# Mobility-weighted element balance: chlorine in SiHCl₃–H₂ epitaxy

## Result

A solid exchanges matter with a gas across a steady, isothermal boundary layer without gas-phase reactions. The gas is ideal, and all species except the carrier are dilute. An element $i$ that occurs in neither the deposit nor the carrier obeys

$$\sum_j a_{ij}h_jp_j^{s}=\sum_j a_{ij}h_jp_j^{b}. \tag{1}$$

Here $a_{ij}$ is the number of atoms of $i$ in species $j$, $h_j$ is the mass-transfer coefficient, and $p_j^{s}$ and $p_j^{b}$ are the partial pressures at the surface and in the bulk gas. With the element pressure $\Pi_i=\sum_j a_{ij}p_j$ and the mean coefficient $\bar h_i=\sum_j a_{ij}h_jp_j/\Pi_i$,

$$\frac{\Pi_i^{s}}{\Pi_i^{b}}=\frac{\bar h_i^{b}}{\bar h_i^{s}}. \tag{2}$$

The ratio of element $i$ to the carrier therefore differs between surface and bulk when the two means differ. Unequal $h_j$ are necessary for this, but not sufficient.

## Problem

Silicon grows at $T$ = 1350 K and total pressure $P$ = 100 kPa. The bulk gas is H₂ carrying SiHCl₃ at $p_f$ = 2 kPa and no other species. Model the boundary layer as a stagnant film at temperature $T$ with an assumed thickness $\delta$ = 1 cm. At the surface the gas is in equilibrium with pure solid silicon, whose assumed molar volume is $V_m$ = 12 cm³/mol.

The model has four chlorine carriers, labelled by their number $n$ of chlorine atoms. The diffusivities $D_n$ in H₂ and the equilibrium constants $K_n$ below are assumed parameters, so all numerical results are the model's. The standard pressure is $p^\circ$ = 100 kPa.

| $n$ | Species | $D_n$ (cm²/s) | Surface reaction | $K_n$ |
|---|---|---|---|---|
| 1 | HCl | 10 | – | – |
| 2 | SiCl₂ | 6 | Si(s) + 2 HCl ⇌ SiCl₂ + H₂ | 2 |
| 3 | SiHCl₃ | 5 | Si(s) + 3 HCl ⇌ SiHCl₃ + H₂ | 50 |
| 4 | SiCl₄ | 4 | Si(s) + 4 HCl ⇌ SiCl₄ + 2 H₂ | 800 |

(a) Derive (1) and (2).

(b) Find the surface partial pressures and the surface Cl/H ratio.

(c) Find the growth rate, and compare it with the rate obtained when every $h_n$ equals $h_3$.

(d) Show that unequal coefficients need not change the element ratio.

## Solution

### (a) The balance

Let $z$ run from the surface, $z=0$, to the edge of the film, $z=\delta$, and count molar fluxes $J_j$ as positive toward the surface. The dilute limit keeps terms of first order in the mole fractions $p_j/P$. The total flux is driven by the dilute species and is of first order, so its convective contribution to $J_j$, which carries another factor $p_j/P$, drops out. Fick's law remains:

$$J_j=\frac{D_j}{RT}\frac{dp_j}{dz},$$

where $R$ is the gas constant. In a steady state without gas reactions, $J_j$ is independent of $z$. Integration across the film gives

$$J_j=\frac{h_j}{RT}\left(p_j^{b}-p_j^{s}\right),\qquad h_j=\frac{D_j}{\delta}. \tag{3}$$

An element absent from the deposit has no net flux into the surface. If it is also absent from the carrier, (3) covers every species that contains it, and $\sum_j a_{ij}J_j=0$ becomes (1). Each side of (1) equals $\bar h_i\Pi_i$ at its own location, which gives (2). If all $h_j$ are equal, the means coincide and $\Pi_i^{s}=\Pi_i^{b}$.

### (b) Surface composition

To leading order in the dilution, $p_{\mathrm{H_2}}=P$, which here equals $p^\circ$. Hydrogen and solid silicon then both have unit activity. With $x=p_1^{s}/p^\circ$, the law of mass action gives

$$p_n^{s}=p^\circ K_nx^n\qquad(n=2,3,4). \tag{4}$$

Insert (4) into (1) for chlorine and divide by $h_1p^\circ$:

$$x+c_2x^2+c_3x^3+c_4x^4=b,\qquad c_n=nK_n\frac{h_n}{h_1},\qquad b=\frac{3h_3p_f}{h_1p^\circ}. \tag{5}$$

The coefficients are $c_2$ = 2.40, $c_3$ = 75, $c_4$ = 1280 and $b$ = 0.0300. The left side rises strictly and without bound from zero, so there is one positive root, $x$ = 0.0263. Equations (3) and (4) give:

| Species | $h_n$ (cm/s) | $p_n^{s}$ (Pa) | $J_n$ (mol m⁻² s⁻¹) |
|---|---|---|---|
| HCl | 10 | 2630 | −0.0235 |
| SiCl₂ | 6 | 139 | −7.42 × 10⁻⁴ |
| SiHCl₃ | 5 | 91.4 | 0.00850 |
| SiCl₄ | 4 | 38.5 | −1.37 × 10⁻⁴ |

The chlorine pressure is $\Pi^{s}=\sum_n np_n^{s}$ = 3.34 kPa at the surface and $\Pi^{b}=3p_f$ = 6 kPa in the bulk. The mean coefficients are $\bar h^{s}$ = 8.98 cm/s and $\bar h^{b}=h_3$ = 5 cm/s, so both sides of (2) equal 0.557.

To leading order the atomic ratio Cl/H is $\Pi/2P$. It falls from 0.0300 in the feed to **0.0167 at the surface**. For a vanishingly weak feed, $x\to0$ and $\bar h^{s}\to h_1$, so $\Pi^{s}/\Pi^{b}$ tends to $h_3/h_1$ = 0.500.

The ratio $\Pi^{s}/\Pi^{b}$ stays close to this limit over a wide range of weak feeds, as the plot against $p_f$ at fixed $T$, $P$, $D_n$ and $K_n$ shows. It rises for richer feeds, because the slower silicon chlorides then carry more of the surface chlorine and lower $\bar h^{s}$. At $p_f$ = 2 kPa it has reached only 0.557, and throughout the plotted range it remains well below the value 1 that equal coefficients would give.

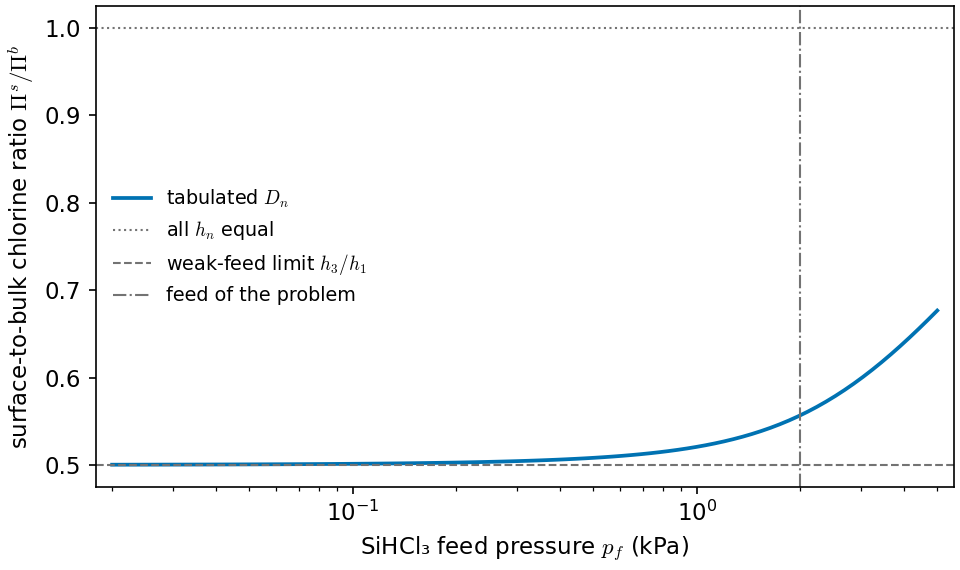

### (c) Growth rate

Species 2, 3 and 4 each carry one silicon atom. The growth rate is therefore

$$v=V_m(J_2+J_3+J_4)=\frac{V_m}{RT}\left(h_3p_f-\sum_{n=2}^{4}h_np_n^{s}\right). \tag{6}$$

The silicon flux is 0.00762 mol m⁻² s⁻¹, and **$v$ = 91.5 nm/s**. This is a fraction 0.856 of the supply limit $V_mh_3p_f/RT$.

If every $h_n$ equals $h_3$, the surface keeps the chlorine pressure of the feed, and (5) becomes

$$x+2K_2x^2+3K_3x^3+4K_4x^4=3p_f/p^\circ.$$

Its root is $x$ = 0.0385, and (6) gives 66.4 nm/s, a fraction 0.621 of the same supply limit. With the unequal coefficients the surface holds less HCl and, by (4), less of each silicon chloride, and the growth rate is higher by a factor 1.38.

### (d) Unequal coefficients without a shift

Take instead a bulk gas that is itself in equilibrium with silicon, so that its pressures satisfy (4) with $x_b=p_1^{b}/p^\circ$. The chlorine balance (1) then equates the polynomial on the left of (5) at $x$ to the same polynomial at $x_b$. Because the polynomial is strictly increasing for positive arguments, $x=x_b$. Surface and bulk have the same composition, and hence the same Cl/H ratio, for any positive values of the $h_n$.